# The Frobenius and hook-length formulas

Each irreducible way in which a set of $N$-particle wavefunctions can transform under relabelling of the particles belongs to a partition $\lambda$ of $N$. The number of independent functions in such a set is its dimension $f^\lambda$. This number follows from the row lengths of $\lambda$ by the Frobenius formula, or equivalently from its hook lengths. For spins 1/2 it counts the multiplets of a given total spin, and so fixes the block sizes of an isotropic exchange Hamiltonian.

## 1. Conventions and premises

**Permutations.** The symmetric group $\mathcal S_N$ consists of the $N!$ permutations of $N$ labelled objects. A permutation acts on a wavefunction as a linear operator that relabels the particle coordinates. It can be applied to the positions, to the spins, or to both together. A complex vector space that all these operators map into itself carries a *representation* of $\mathcal S_N$. The representation is *irreducible* if it has no invariant subspace other than zero and the whole space.

**Partitions.** A partition of $N$ is a list of integers

$$
\lambda=(\lambda_1,\dots,\lambda_m),\qquad \lambda_1\ge\lambda_2\ge\dots\ge\lambda_m\ge0,\qquad \sum_{i=1}^m\lambda_i=N .
$$

Its *Young diagram* is an array of boxes, aligned on the left, with $\lambda_i$ boxes in row $i$. Rows are counted from the top and columns from the left, and $(i,j)$ is the box in row $i$ and column $j$. Empty rows at the bottom are allowed, so $m$ is any positive integer at least as large as the number of occupied rows. The number of boxes in column $j$ is written $\lambda'_j$. The column lengths form the *conjugate partition* $\lambda'$, whose diagram is that of $\lambda$ with rows and columns interchanged.

**Tableaux.** A *standard tableau* is a filling of the diagram with the numbers $1,\dots,N$, each used once, such that the entries increase along every row and down every column. The shape $(2,1)$ has two standard tableaux: one has 1, 2 in the top row and 3 below, and the other has 1, 3 in the top row and 2 below.

**Spin.** Angular momenta are measured in units of $\hbar$. The square of the total spin $\mathbf S$ has eigenvalues $S(S+1)$, and its $z$ component has eigenvalues $M$.

We take three theorems of representation theory as premises.

1. **Young's theorem.** Over the complex numbers, the irreducible representations $W_\lambda$ of $\mathcal S_N$ correspond one to one to the partitions of $N$, with trailing zeros ignored. The dimension $f^\lambda$ of $W_\lambda$ equals the number of standard tableaux of shape $\lambda$.

2. **Schur–Weyl duality for spin 1/2.** The $2^N$-dimensional state space of $N$ spins 1/2 decomposes as
$$
(\mathbb C^2)^{\otimes N}=\bigoplus_S V_S\otimes W_{(N/2+S,\;N/2-S)} . \tag{1}
$$
Here $V_S$ is a spin multiplet with $2S+1$ states, and $S$ runs in unit steps from $N/2$ down to 0 for even $N$, or to 1/2 for odd $N$. The total spin acts on the first factor of each term, and the permutations act on the second. We call each term a *spin sector*.

3. **Pairing of conjugate shapes.** Let permutations act on both factors of $W_\mu\otimes W_\lambda$ at once. This product contains one totally antisymmetric state, up to normalisation, if $\mu=\lambda'$, and none otherwise.

We also use two algebraic identities. The first is the Vandermonde determinant, with row index $i$ and column index $j$ running from 1 to $m$:

$$
\Delta(x)\equiv\prod_{i<k}(x_i-x_k)=\det\left[x_i^{\,m-j}\right]
=\sum_{\sigma\in\mathcal S_m}\operatorname{sgn}\sigma\prod_{i=1}^m x_i^{\,m-\sigma(i)} . \tag{2}
$$

The sign $\operatorname{sgn}\sigma$ is $+1$ for an even permutation and $-1$ for an odd one. The second is the multinomial theorem:

$$
(x_1+\dots+x_m)^N=\sum_{n_1+\dots+n_m=N}\frac{N!}{n_1!\cdots n_m!}\;x_1^{n_1}\cdots x_m^{n_m} . \tag{3}
$$

An empty product equals 1, and $0!=1$. We set $1/n!=0$ for negative integers $n$, so that terms with a negative exponent drop out of (3) by themselves.

## 2. A recursion for the number of tableaux

By Young's theorem, finding $f^\lambda$ is a counting problem. Take a standard tableau of shape $\lambda$ and locate its largest entry, $N$. No box can lie to the right of it or below it, because that box would need a larger entry. The entry $N$ therefore sits at the end of a row, in a box whose removal leaves a valid diagram.

Deleting that box leaves a standard tableau with $N-1$ entries. Conversely, take any standard tableau of the smaller shape, restore the box and write $N$ in it. The result is standard, since $N$ exceeds every other entry. The two operations undo each other, so sorting the tableaux by the row that holds $N$ gives

$$
f^\lambda=\sum_{i\ \text{allowed}} f^{\lambda-e_i},\qquad f^{(0,\dots,0)}=1 . \tag{4}
$$

Here $e_i$ is the list with 1 in place $i$ and 0 elsewhere. Row $i$ is *allowed* if $\lambda-e_i$ is again a partition. The starting value counts the one way of filling the empty diagram. For example, $f^{(2,1)}=f^{(1,1)}+f^{(2,0)}=2$, in agreement with the two tableaux listed above.

Every step of (4) lowers $N$ by one, so the recursion and its starting value determine all the $f^\lambda$. Any other quantity that obeys the same recursion with the same starting value must equal $f^\lambda$.

## 3. Shifted row lengths

The restriction to allowed rows takes a simpler form in terms of the *shifted row lengths*

$$
l_i=\lambda_i+m-i,\qquad i=1,\dots,m . \tag{5}
$$

Neighbouring values differ by $l_i-l_{i+1}=\lambda_i-\lambda_{i+1}+1\ge1$, and the last one is $l_m=\lambda_m$. Summing (5) over the rows gives their total. Thus

$$
l_1>l_2>\dots>l_m\ge0,\qquad \sum_{i=1}^m l_i=N+\frac{m(m-1)}{2} . \tag{6}
$$

The empty diagram has the shifted lengths $\delta=(m-1,m-2,\dots,0)$.

With $m$ held fixed, removing a box from row $i$ replaces $l$ by $l-e_i$. The removal can fail to be allowed in two ways:

- For $i<m$, the row may be as long as the one below it, $\lambda_i=\lambda_{i+1}$. Then $l_i-1=l_{i+1}$, and the list $l-e_i$ has two equal entries.
- For $i=m$, the row may be empty, $\lambda_m=0$. Then $l_m-1=-1$, and the list $l-e_i$ has a negative entry.

Suppose a function of the list vanishes whenever two entries are equal or one entry is negative. For such a function the sum in (4) can be extended over all $m$ rows, because the forbidden terms contribute zero. The next step constructs a function with this property.

## 4. A polynomial whose coefficients count tableaux

Introduce $m$ auxiliary variables $x_1,\dots,x_m$ and define

$$
G_N(x)=\Delta(x)\,(x_1+\dots+x_m)^N . \tag{7}
$$

For a list of integers $\nu=(\nu_1,\dots,\nu_m)$, let $c_N(\nu)$ be the coefficient of $x_1^{\nu_1}\cdots x_m^{\nu_m}$ in $G_N$. These coefficients have four properties.

**(a) They vanish if an entry is negative.** A polynomial contains no negative powers.

**(b) They vanish if two entries are equal.** Interchanging two variables interchanges two rows of the determinant (2) and reverses the sign of $\Delta$. The sum of the variables is unchanged, so $G_N$ changes sign. Hence $c_N(\nu)$ changes sign when two entries of $\nu$ are interchanged. If those entries are equal, the coefficient equals its own negative and is zero.

**(c) They obey a recursion.** Definition (7) gives $G_N=(x_1+\dots+x_m)\,G_{N-1}$. Multiplication by $x_i$ raises the exponent of $x_i$ by one. Comparing coefficients on the two sides yields

$$
c_N(\nu)=\sum_{i=1}^m c_{N-1}(\nu-e_i) . \tag{8}
$$

**(d) They start at one.** For $N=0$ the polynomial is $\Delta$ itself. In the expansion (2), the exponents $\delta$ arise from the identity permutation, whose sign is $+1$. Every other permutation gives different exponents, so $c_0(\delta)=1$.

We now prove by induction on $N$ that, for every partition with at most $m$ occupied rows,

$$
f^\lambda=c_N(l) . \tag{9}
$$

For $N=0$ this is property (d). Suppose it holds for $N-1$, and put $\nu=l$ in (8). By Section 3 and properties (a) and (b), each row that is not allowed contributes zero. For an allowed row, $l-e_i$ is the list of shifted lengths of $\lambda-e_i$, so the induction hypothesis gives $c_{N-1}(l-e_i)=f^{\lambda-e_i}$. The right side of (8) is then the right side of (4), which proves (9).

## 5. The Frobenius dimension formula

**Extracting the coefficient.** Insert the expansions (2) and (3) into (7). The term of $\Delta$ that belongs to $\sigma$ supplies the power $m-\sigma(i)$ of $x_i$. To reach the total power $l_i$, the multinomial factor must supply

$$
n_i=l_i-m+\sigma(i) .
$$

By (6), these exponents have the sum that (3) requires:

$$
\sum_i n_i=N+\frac{m(m-1)}2-m^2+\frac{m(m+1)}2=N .
$$

Adding the contributions of all $\sigma$, and recognising the expansion of a determinant, we obtain

$$
f^\lambda=N!\sum_{\sigma\in\mathcal S_m}\operatorname{sgn}\sigma\prod_{i=1}^m\frac1{(l_i-m+\sigma(i))!}
=N!\,\det\left[\frac1{(l_i-m+j)!}\right] . \tag{10}
$$

**Taking out the factorials.** Define the falling product

$$
[y]_p=y(y-1)\cdots(y-p+1),\qquad [y]_0=1 .
$$

For non-negative integers $y$ and $p$,

$$
\frac1{(y-p)!}=\frac{[y]_p}{y!} .
$$

For $p\le y$ this follows by cancelling common factors. For $p>y$ the left side is zero by convention, and the right side is zero because the falling product contains the factor $y-y$. Apply this relation to each entry of (10), with $y=l_i$ and $p=m-j$. Every entry of row $i$ then carries the factor $1/l_i!$, which can be taken out of the determinant:

$$
f^\lambda=\frac{N!}{l_1!\cdots l_m!}\,\det\big[\,[l_i]_{m-j}\,\big] . \tag{11}
$$

**Reducing the determinant.** The falling product $[y]_p$ is a polynomial in $y$ with leading term $y^p$. Work through the columns of (11) from right to left. The last column has the entries 1, and the one before it has the entries $l_i$. The next has the entries $l_i^2-l_i$, which become $l_i^2$ when the column of $l_i$ is added to it.

In general, once the columns to the right hold the powers $1,l_i,\dots,l_i^{p-1}$, subtracting suitable multiples of them removes all lower powers from $[l_i]_p$. The multiples are the same in every row, because the coefficients of the polynomial do not depend on $i$. Such column operations leave a determinant unchanged, so by (2)

$$
\det\big[\,[l_i]_{m-j}\,\big]=\det\left[l_i^{\,m-j}\right]=\prod_{i<k}(l_i-l_k) .
$$

Substitution in (11) gives the **Frobenius dimension formula**:

$$
\boxed{\,f^\lambda=N!\;\frac{\prod_{i<k}(l_i-l_k)}{\prod_{i=1}^m l_i!},\qquad l_i=\lambda_i+m-i\,} \tag{12}
$$

Every difference in the numerator is positive by (6).

The value does not depend on how many empty rows are included. Appending one empty row raises each existing $l_i$ by one and adds $l_{m+1}=0$. The old differences stay the same, and the new differences multiply the numerator by $\prod_i(l_i+1)$. The factorials in the denominator gain the same factor, so the ratio is unchanged.

## 6. The hook-length formula

The *hook* of a box consists of the box itself, the boxes to its right in the same row, and the boxes below it in the same column. Box $(i,j)$ has $\lambda_i-j$ boxes to its right and $\lambda'_j-i$ boxes below it. Its *hook length* is therefore

$$
h_{ij}=(\lambda_i-j)+(\lambda'_j-i)+1 . \tag{13}
$$

To connect this with (12), assign to each occupied column the integer

$$
b_j=m-\lambda'_j+j-1,\qquad j=1,\dots,\lambda_1 .
$$

For any row $k$ and any occupied column $j$, definition (5) gives

$$
l_k-b_j=(\lambda_k-j)+(\lambda'_j-k)+1 . \tag{14}
$$

Comparison with (13) shows that $h_{ij}=l_i-b_j$ for every box of the diagram. Each hook length is thus a row number minus a column number. Three observations now determine the product of the hook lengths in a row.

**The $b_j$ are distinct and non-negative.** The first is $b_1=m-\lambda'_1\ge0$, because no column is longer than $m$. Column lengths do not increase to the right, so $b_{j+1}-b_j=1+\lambda'_j-\lambda'_{j+1}\ge1$.

**No $b_j$ equals any $l_k$.** If $(k,j)$ is a box of the diagram, both brackets in (14) are non-negative, and $l_k-b_j\ge1$. If it is not a box, row $k$ ends before column $j$ and column $j$ ends above row $k$. Both brackets are then at most $-1$, and $l_k-b_j\le-1$. In neither case is the difference zero.

**Together they fill an interval.** Fix a row $i$ and form the list

$$
b_1,\dots,b_{\lambda_i},\quad l_{i+1},\dots,l_m .
$$

It has $\lambda_i+(m-i)=l_i$ members. They are distinct and non-negative, by the first two observations and (6). Each is smaller than $l_i$: for the $b_j$ this holds because $l_i-b_j=h_{ij}\ge1$, and for the $l_k$ it holds by (6). There are just $l_i$ non-negative integers below $l_i$, so the list is a rearrangement of $0,1,\dots,l_i-1$.

Subtract each member of the list from $l_i$. The results are the integers $1,\dots,l_i$ in some order. They consist of the hook lengths of row $i$ and the differences $l_i-l_k$ with $k>i$. Multiplying them together gives

$$
\prod_{j=1}^{\lambda_i}h_{ij}\;\prod_{k=i+1}^{m}(l_i-l_k)=l_i! . \tag{15}
$$

For example, the shape $(4,2,1)$ with $m=3$ has $l=(6,3,1)$. The hook lengths of its first row are 6, 4, 2, 1, and the differences $l_1-l_2$ and $l_1-l_3$ are 3 and 5. Together these are the integers from 1 to 6.

Now multiply (15) over all rows and rearrange:

$$
\frac{\prod_{i<k}(l_i-l_k)}{\prod_i l_i!}=\frac1{\prod_{(i,j)\in\lambda}h_{ij}} .
$$

Inserting this in (12) gives the **hook-length formula**:

$$
\boxed{\,f^\lambda=\frac{N!}{\prod_{(i,j)\in\lambda}h_{ij}}\,} \tag{16}
$$

Equations (12) and (16) rest on Young's theorem and the identities (2) and (3). They hold for every partition of every $N$, for representations over the complex numbers.

Interchanging rows and columns exchanges the two brackets in (13) and leaves the collection of hook lengths unchanged. Conjugate shapes therefore have equal dimensions:

$$
f^{\lambda'}=f^\lambda . \tag{17}
$$

## 7. Two rows: the multiplets of N spins 1/2

By (1), the sector of total spin $S$ belongs to the shape $\lambda=(N/2+S,\;N/2-S)$. The sector contains one multiplet $V_S$ for each basis vector of $W_\lambda$. The number of multiplets, written $f(N,S)$, is therefore $f^\lambda$. With $m=2$, the shifted lengths are

$$
l_1=\frac N2+S+1,\qquad l_2=\frac N2-S,\qquad l_1-l_2=2S+1 .
$$

The Frobenius formula becomes

$$
\boxed{\,f(N,S)=\frac{(2S+1)\,N!}{(N/2+S+1)!\,(N/2-S)!}\,} \tag{18}
$$

In terms of hooks, (15) says that the first row holds the integers from 1 to $N/2+S+1$ with $2S+1$ left out. The second row holds the integers from 1 to $N/2-S$. The factor $2S+1$ in (18) is thus the hook length missing from the first row. The number of *states* in the sector carries a second factor $2S+1$, the dimension of $V_S$, and counting dimensions in (1) gives

$$
\sum_S(2S+1)\,f(N,S)=2^N . \tag{19}
$$

**An independent count.** A product state with $d$ spins down has $M=N/2-d$, and there are $\binom Nd$ such states. A multiplet contains one state of projection $M$ if its spin is at least $|M|$, and none otherwise. The number of multiplets of spin $S$ is therefore the number of states with $M=S$ minus the number with $M=S+1$. For $d=N/2-S\ge1$, putting both terms over a common denominator gives

$$
\binom Nd-\binom N{d-1}=\frac{N!\,\big[(N-d+1)-d\big]}{d!\,(N-d+1)!} .
$$

Since $N-2d+1=2S+1$ and $N-d+1=N/2+S+1$, this is (18) again. For $d=0$ both counts give one multiplet.

**What a tableau labels.** Removing a box from the first row lowers $S$ by 1/2, and removing one from the second row raises it by 1/2. The recursion (4) therefore reads

$$
f(N,S)=f\!\left(N-1,S-\tfrac12\right)+f\!\left(N-1,S+\tfrac12\right),
$$

where a term is zero if its spin lies outside the range for $N-1$ particles. A standard tableau thus records one way of coupling the spins one after another. An entry in the first row means that the added spin raises the running total by 1/2, and an entry in the second row means that it lowers the total by 1/2.

**The spatial partner.** The wavefunction of $N$ electrons must be antisymmetric when positions and spins are permuted together. By premise 3, spin functions of shape $\lambda$ must be combined with spatial functions of shape $\lambda'$, a diagram with at most two columns. By (17), this spatial representation also has dimension $f(N,S)$.

No Hamiltonian has entered these counts. Equation (18) holds for any $N$ spins 1/2 and any $S$ in the range stated with (1).

## 8. Numerical illustration: a chain of eight Cu²⁺ spins

**The model.** Consider a row of $N=8$ Cu²⁺ ions, taken as a model defect chain in an oxide dielectric on a chip. Each ion is assumed to carry one localised spin 1/2 and no other degree of freedom. The chain has open ends, and there is no magnetic field. Neighbours interact through an isotropic exchange with the assumed strength $J$ = 10 meV:

$$
H=J\sum_{r=1}^{N-1}\mathbf s_r\cdot\mathbf s_{r+1} . \tag{20}
$$

The energies below are properties of this model.

Let $P_{rt}$ interchange the spin states of sites $r$ and $t$. It equals $+1$ on the triplet of that pair and $-1$ on the singlet. The product $\mathbf s_r\cdot\mathbf s_t=\tfrac12\left[(\mathbf s_r+\mathbf s_t)^2-\tfrac32\right]$ equals $1/4$ on the triplet and $-3/4$ on the singlet. Hence

$$
\mathbf s_r\cdot\mathbf s_t=\tfrac12P_{rt}-\tfrac14 . \tag{21}
$$

The Hamiltonian is therefore a linear combination of permutations, the identity included. In each sector of (1) it leaves the factor $V_S$ untouched and acts on $W_\lambda$ as a matrix of size $f(8,S)$. Each eigenvalue of that block belongs to a multiplet of $2S+1$ states.

**The block sizes.** The singlet sector has $\lambda=(4,4)$ and $l=(5,4)$, so the Frobenius formula gives $8!\,(5-4)/(5!\,4!)$. The hook lengths are 5, 4, 3, 2 in the first row and 4, 3, 2, 1 in the second, with the product 2880. Dividing $8!$ = 40320 by this product gives 14 singlets. The other sectors follow in the same way.

| $S$ | $\lambda$ | Hooks, row 1 | Hooks, row 2 | Hook product | $f(8,S)$ | States |
|---|---|---|---|---|---|---|
| 0 | (4, 4) | 5, 4, 3, 2 | 4, 3, 2, 1 | 2880 | 14 | 14 |
| 1 | (5, 3) | 6, 5, 4, 2, 1 | 3, 2, 1 | 1440 | 28 | 84 |
| 2 | (6, 2) | 7, 6, 4, 3, 2, 1 | 2, 1 | 2016 | 20 | 100 |
| 3 | (7, 1) | 8, 6, 5, 4, 3, 2, 1 | 1 | 5760 | 7 | 49 |
| 4 | (8, 0) | 8, 7, 6, 5, 4, 3, 2, 1 | none | 40320 | 1 | 9 |

The last column adds up to 256, which is $2^8$, as (19) requires. The multiplets number 70 in all. This equals $\binom84$, the number of states with $M=0$, because each multiplet contains one such state.

**Weights and mean energies.** In the limit $k_BT/J\to\infty$ all Boltzmann factors become equal. The probability of finding total spin $S$ is then the fraction of states in that sector,

$$
w_S=\frac{(2S+1)\,f(N,S)}{2^N} .
$$

The mean energy $\bar E_S$ of a sector is the trace of $H$ over it divided by its number of states. Any pair of sites can be carried into any other by a permutation. That permutation maps the sector into itself and leaves traces unchanged, so all $N(N-1)/2$ products $\mathbf s_r\cdot\mathbf s_t$ have the same mean in the sector. The identity

$$
\mathbf S^2=\frac{3N}4+2\sum_{r<t}\mathbf s_r\cdot\mathbf s_t
$$

fixes this mean as $[S(S+1)-3N/4]/[N(N-1)]$. The chain has $N-1$ bonds, so

$$
\bar E_S=\frac JN\left[S(S+1)-\frac{3N}4\right] . \tag{22}
$$

| $S$ | Weight $w_S$ (%) | Mean energy $\bar E_S$ (meV) |
|---|---|---|
| 0 | 5.5 | -7.5 |
| 1 | 32.8 | -5.0 |
| 2 | 39.1 | 0 |
| 3 | 19.1 | 7.5 |
| 4 | 3.5 | 17.5 |

The sector $S=1$ has the most multiplets, but $S=2$ has the largest weight, because each of its multiplets holds five states instead of three. The weighted sum $\sum_S w_S\bar E_S$ is zero, as it must be: each bond operator has three eigenvalues $1/4$ for every eigenvalue $-3/4$ and is traceless.

How does the most probable total spin change as the chain grows longer? The plot shows the high-temperature weight $w_S$ from (18) for $N$ = 8, 32 and 128, with the factorials interpolated smoothly between the physical integer values of $S$ and with points for the five sectors in the table. Each fourfold increase of $N$ only about doubles the spin of largest weight, which therefore falls ever further below the maximum spin $N/2$.

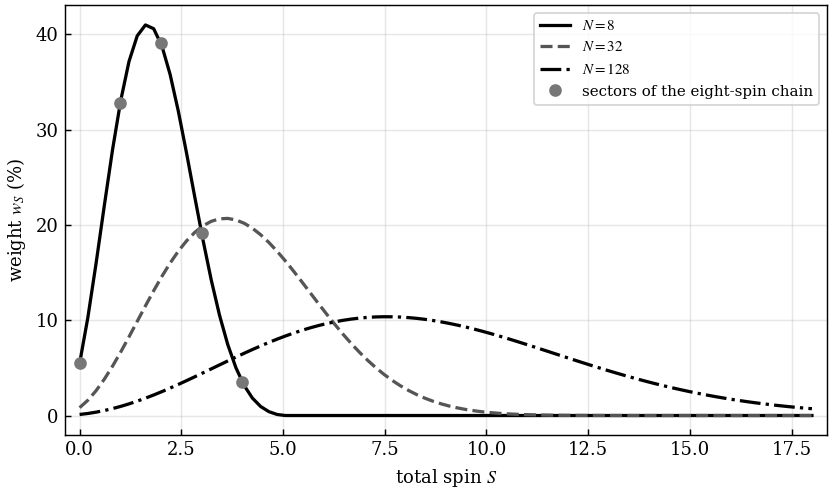

**One block solved directly.** The states with $M=3$ have a single reversed spin. Let $\psi_r$ be the amplitude for it to be on site $r$. By (20) and (21), the eigenvalue equation is

$$
E\,\psi_r=\frac{7J}4\,\psi_r+\frac J2\left(\psi_{r-1}+\psi_{r+1}-2\psi_r\right),
$$

where the conventions $\psi_0=\psi_1$ and $\psi_9=\psi_8$ account for the open ends. The amplitudes $\psi_r=\cos[q\pi(r-\tfrac12)/8]$ satisfy both end conditions. They also obey $\psi_{r-1}+\psi_{r+1}=2\cos(q\pi/8)\,\psi_r$, so

$$
E_q=J\left(\frac34+\cos\frac{q\pi}8\right),\qquad q=0,1,\dots,7 .
$$

The uniform solution $q=0$ results from applying the total-spin lowering operator to the state with all spins up, so it belongs to $S=4$. The remaining seven have $S=3$, in agreement with $f(8,3)$ = 7. Their energies run from −1.74 meV to 16.7 meV. The cosines for $q$ and $8-q$ cancel, so their mean is $3J/4$ = 7.5 meV, in agreement with (22).

For the whole chain, the eigenvalue problem of dimension 256 splits into five blocks of sizes 14, 28, 20, 7 and 1, for $S=0$ to 4. The model therefore has at most 70 distinct energy levels, and all of them follow from matrices with at most 28 rows.